# Optimum stripper thickness for an intermediate charge state

## Statement

A beam enters a gas stripper in charge state 1 and loses electrons one at a time, $1\to2\to3$, with constant cross-sections $\sigma_1$ for the first step and $\sigma_2$ for the second. There is no electron capture. The thickness of the stripper is measured by its areal density $X$, the number of gas particles per unit area along the beam path.

Under the premises listed below, and for $\sigma_1\ne\sigma_2$, the fraction of ions that leave in state 2 is

$$
F_2(X)=\frac{\sigma_1}{\sigma_1-\sigma_2}\left(e^{-\sigma_2X}-e^{-\sigma_1X}\right). \tag{1}
$$

This fraction has a single maximum. Its position $X_*$ and height $F_2^*$ are

$$
X_*=\frac{\ln(\sigma_1/\sigma_2)}{\sigma_1-\sigma_2},
\qquad
F_2^*=\left(\frac{\sigma_1}{\sigma_2}\right)^{\sigma_2/(\sigma_2-\sigma_1)}. \tag{2}
$$

For equal cross-sections, $\sigma_1=\sigma_2=\sigma$, the corresponding results are

$$
F_2(X)=\sigma X\,e^{-\sigma X},
\qquad
X_*=\frac1\sigma,
\qquad
F_2^*=\frac1e. \tag{3}
$$

The optimum areal density lies between $1/\sigma_1$ and $1/\sigma_2$. The maximum yield is fixed by the ratio $\sigma_1/\sigma_2$ and increases with it.

## Premises and conventions

The beam travels along $z$ through gas of number density $n(z)$. The areal density traversed up to the point $z$ is

$$
X=\int_0^z n(z')\,dz'.
$$

The density and the cross-sections refer to the same kind of gas particle, so that both are counted per molecule in a molecular gas. The fraction $F_j$ is the number of ions in charge state $j$ divided by the number of incident ions. An asterisk marks a value at the maximum of $F_2$, and a prime on $F_j$ denotes $d/dX$. The elementary charge is written $q_e$.

The results hold under the following premises.

1. Every ion enters in state 1, so $F_1(0)=1$ and $F_2(0)=F_3(0)=0$.
2. Collisions are independent binary events, and a stripping collision removes one electron. There is no direct step $1\to3$.
3. No ion captures an electron, and state 3 ends the chain.
4. The cross-sections $\sigma_1$ and $\sigma_2$ are positive. They depend neither on depth in the stripper nor on the earlier collisions of the ion.
5. All ions traverse the same areal density, none is lost from the beam, and the beam does not alter the gas.

## Derivation

### Rate equations

A layer of thickness $dz$ holds $dX=n\,dz$ gas particles per unit area. By the definition of a cross-section, an ion in state $j=1$ or $2$ is stripped in this layer with probability $\sigma_j\,dX$. Since collisions are independent, the probability of two strippings in the same layer is of order $dX^2$ and drops out as $dX\to0$.

State 1 therefore loses the fraction $\sigma_1F_1\,dX$ of the incident ions. State 2 gains this amount and loses $\sigma_2F_2\,dX$ to state 3. Premises 2, 3 and 5 exclude any other gain or loss, so

$$
F_1'=-\sigma_1F_1,
\qquad
F_2'=\sigma_1F_1-\sigma_2F_2,
\qquad
F_3'=\sigma_2F_2. \tag{4}
$$

The three right-hand sides add to zero. With premise 1 this gives $F_1+F_2+F_3=1$ at every depth. The density profile $n(z)$ enters (4) through $X$ alone, so two strippers with different profiles and the same areal density deliver the same fractions.

### Solution

The first equation of (4), with $F_1(0)=1$, gives

$$
F_1=e^{-\sigma_1X}. \tag{5}
$$

Insert this in the second equation and multiply by the integrating factor $e^{\sigma_2X}$:

$$
\frac{d}{dX}\left(e^{\sigma_2X}F_2\right)=\sigma_1e^{-(\sigma_1-\sigma_2)X}.
$$

Integration from $0$ to $X$, with $F_2(0)=0$, yields

$$
F_2(X)=\sigma_1e^{-\sigma_2X}\int_0^X e^{-(\sigma_1-\sigma_2)Y}\,dY. \tag{6}
$$

Equation (6) holds for equal and unequal cross-sections. Its integrand is positive, so $F_2>0$ for $X>0$. For $\sigma_1\ne\sigma_2$ the integral equals

$$
\frac{1-e^{-(\sigma_1-\sigma_2)X}}{\sigma_1-\sigma_2},
$$

and multiplication by $\sigma_1e^{-\sigma_2X}$ gives (1). The third fraction follows from the conservation of ions:

$$
F_3=1-F_1-F_2=1-\frac{\sigma_1e^{-\sigma_2X}-\sigma_2e^{-\sigma_1X}}{\sigma_1-\sigma_2}. \tag{7}
$$

### Position of the maximum

The function (1) vanishes at $X=0$, is positive for $X>0$, and tends to zero as $X\to\infty$. It therefore takes its largest value at a finite positive $X$, where its derivative vanishes. Differentiation gives

$$
F_2'=\frac{\sigma_1}{\sigma_1-\sigma_2}\left(\sigma_1e^{-\sigma_1X}-\sigma_2e^{-\sigma_2X}\right),
$$

so a stationary point must satisfy

$$
\sigma_1e^{-\sigma_1X_*}=\sigma_2e^{-\sigma_2X_*}. \tag{8}
$$

Taking logarithms turns (8) into the linear equation

$$
(\sigma_1-\sigma_2)X_*=\ln\frac{\sigma_1}{\sigma_2}.
$$

Its single solution is the $X_*$ of (2). This solution is positive, because the logarithm has the same sign as $\sigma_1-\sigma_2$. As there is no other stationary point, $X_*$ is the maximum, and $F_2$ rises for $X<X_*$ and falls for $X>X_*$.

### Height of the maximum

At the maximum, the second equation of (4) says that state 2 is emptied as fast as it is filled:

$$
\sigma_2F_2^*=\sigma_1F_1^*. \tag{9}
$$

Using first (5) and then (8),

$$
F_2^*=\frac{\sigma_1}{\sigma_2}\,e^{-\sigma_1X_*}=e^{-\sigma_2X_*}. \tag{10}
$$

Let $r=\sigma_1/\sigma_2$. The first formula of (2) then reads $\sigma_2X_*=\ln r/(r-1)$, and (10) becomes

$$
F_2^*=\exp\left(-\frac{\ln r}{r-1}\right)=r^{-1/(r-1)}. \tag{11}
$$

Since $-1/(r-1)=\sigma_2/(\sigma_2-\sigma_1)$, this is the second formula of (2). Equation (9) and the conservation of ions give the rest of the beam at the optimum:

$$
F_1^*=\frac{F_2^*}{r},
\qquad
F_3^*=1-\left(1+\frac1r\right)F_2^*. \tag{12}
$$

### Equal cross-sections

For $\sigma_1=\sigma_2=\sigma$ the integrand of (6) equals 1, so $F_2=\sigma Xe^{-\sigma X}$. The derivative

$$
F_2'=\sigma(1-\sigma X)\,e^{-\sigma X}
$$

changes from positive to negative at $X=1/\sigma$, where $F_2=1/e$. This proves (3).

The same values follow from (2) as a limit. The quotient $\ln r/(r-1)$ tends to 1 as $r\to1$, so $\sigma_2X_*\to1$ and, by (11), $F_2^*\to1/e$. Both the position and the height of the maximum are thus continuous at $r=1$.

## Consequences

### Bounds on the thickness and trend of the yield

The optimum can be written as an integral that covers equal and unequal cross-sections together:

$$
X_*=\int_0^1\frac{dt}{\sigma_2+(\sigma_1-\sigma_2)t}. \tag{13}
$$

For $\sigma_1\ne\sigma_2$ the antiderivative is $\ln[\sigma_2+(\sigma_1-\sigma_2)t]/(\sigma_1-\sigma_2)$, which returns (2). For equal cross-sections the integrand is the constant $1/\sigma$. The denominator in (13) runs linearly from $\sigma_2$ to $\sigma_1$ over an interval of unit length. Hence $X_*$ lies between $1/\sigma_1$ and $1/\sigma_2$.

Combining (10) and (13) gives

$$
-\ln F_2^*=\sigma_2X_*=\int_0^1\frac{dt}{1+(r-1)t}.
$$

For every $t>0$ in this interval the integrand decreases as $r$ increases, so $F_2^*$ increases strictly with $r$. The maximum yield therefore exceeds $1/e$ when $\sigma_1>\sigma_2$ and falls short of $1/e$ when $\sigma_1<\sigma_2$. The quotient $\ln r/(r-1)$ grows without bound as $r\to0$ and tends to zero as $r\to\infty$, so $F_2^*$ tends to 0 and to 1 in these two limits.

### Sensitivity to an error in thickness

Differentiating the second equation of (4) gives $F_2''=-\sigma_1^2F_1-\sigma_2F_2'$. At the maximum $F_2'=0$, and (9) reduces the curvature to

$$
F_2''(X_*)=-\sigma_1\sigma_2F_2^*.
$$

For a thickness $X=X_*(1+\delta)$, Taylor's theorem then gives

$$
\frac{F_2}{F_2^*}=1-\frac{\kappa}{2}\,\delta^2+O(\delta^3),
\qquad
\kappa=\sigma_1\sigma_2X_*^2=\frac{r\ln^2r}{(r-1)^2}. \tag{14}
$$

With $u=\tfrac12\ln r$ one has $r-1=2\sqrt r\,\sinh u$, and so $\kappa=(u/\sinh u)^2$. Because $|\sinh u|>|u|$ for $u\ne0$, the coefficient $\kappa$ is less than 1 for unequal cross-sections. It equals 1 for equal ones. A relative error in thickness thus lowers the yield in second order, with a coefficient of at most $1/2$.

### Pressure and beam current

For a cell of length $L$ filled uniformly with an ideal gas at pressure $p$ and temperature $T$, the density is $n=p/(k_BT)$. With no gas outside the cell, $X=nL$, and the optimum pressure is

$$
p_*=\frac{k_BT\,X_*}{L}. \tag{15}
$$

An incident electrical current $I_0$ of singly charged ions brings $I_0/q_e$ ions per unit time. The fraction $F_j$ of them leaves with charge $jq_e$ each. The particle rate and the electrical current in state $j$ are therefore

$$
\dot N_j=\frac{F_jI_0}{q_e},
\qquad
I_j=jF_jI_0. \tag{16}
$$

## Numerical illustration: As²⁺ from a linac stripper

An As⁺ beam of 1 mA passes through a uniform gas cell of length 20 cm at 300 K, in which the sequence As⁺ → As²⁺ → As³⁺ takes place. The wanted ion is As²⁺. The stripper is treated as a model system that obeys premises 1 to 5, with assumed cross-sections $\sigma_1$ = 5 × 10⁻¹⁶ cm² and $\sigma_2$ = 3 × 10⁻¹⁶ cm². The results below are those of this model.

The ratio of the cross-sections is $r$ = 1.67. Equation (2) gives an optimum areal density $X_*$ = 2.55 × 10¹⁵ cm⁻², which lies between $1/\sigma_1$ = 2.00 × 10¹⁵ cm⁻² and $1/\sigma_2$ = 3.33 × 10¹⁵ cm⁻². By (15) the cell reaches this thickness at a pressure $p_*$ = 0.529 Pa. The maximum As²⁺ fraction is $F_2^*$ = 0.465, above the value $1/e$ = 0.368 for equal cross-sections.

The cell pressure $p$ sets the areal density $X=pL/(k_BT)$, and the figure shows the three fractions against it for $L$ = 20 cm, $T$ = 300 K and the assumed cross-sections. As the pressure rises, As⁺ decays exponentially and As³⁺ grows steadily. The As²⁺ fraction passes through a broad maximum at $p_*$ = 0.529 Pa, marked by the vertical line, where state 2 is emptied as fast as it is filled.

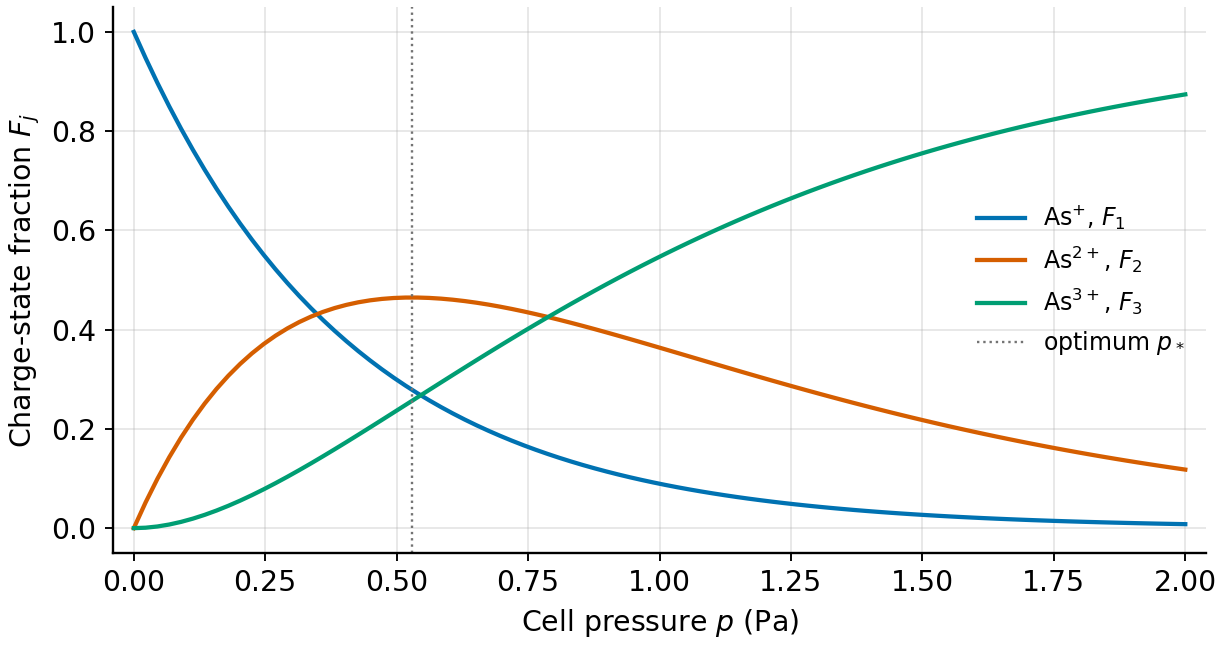

Equations (1), (5) and (7) give the composition of the beam at half the optimum thickness, at the optimum and at twice the optimum:

| $X/X_*$ | Pressure (Pa) | As⁺, $F_1$ | As²⁺, $F_2$ | As³⁺, $F_3$ |
|---|---|---|---|---|
| 1/2 | 0.264 | 0.528 | 0.384 | 0.088 |
| 1 | 0.529 | 0.279 | 0.465 | 0.256 |
| 2 | 1.06 | 0.078 | 0.346 | 0.577 |

The curvature coefficient in (14) is $\kappa$ = 0.979. Solving (1) numerically on each side of the maximum shows that the As²⁺ yield stays at or above 95 % of its peak value for pressures from 0.376 Pa to 0.720 Pa.

At the optimum, (16) gives an As²⁺ current of 0.930 mA, or 2.90 × 10¹⁵ ions per second. It leaves the stripper together with 0.279 mA of As⁺ and 0.769 mA of As³⁺.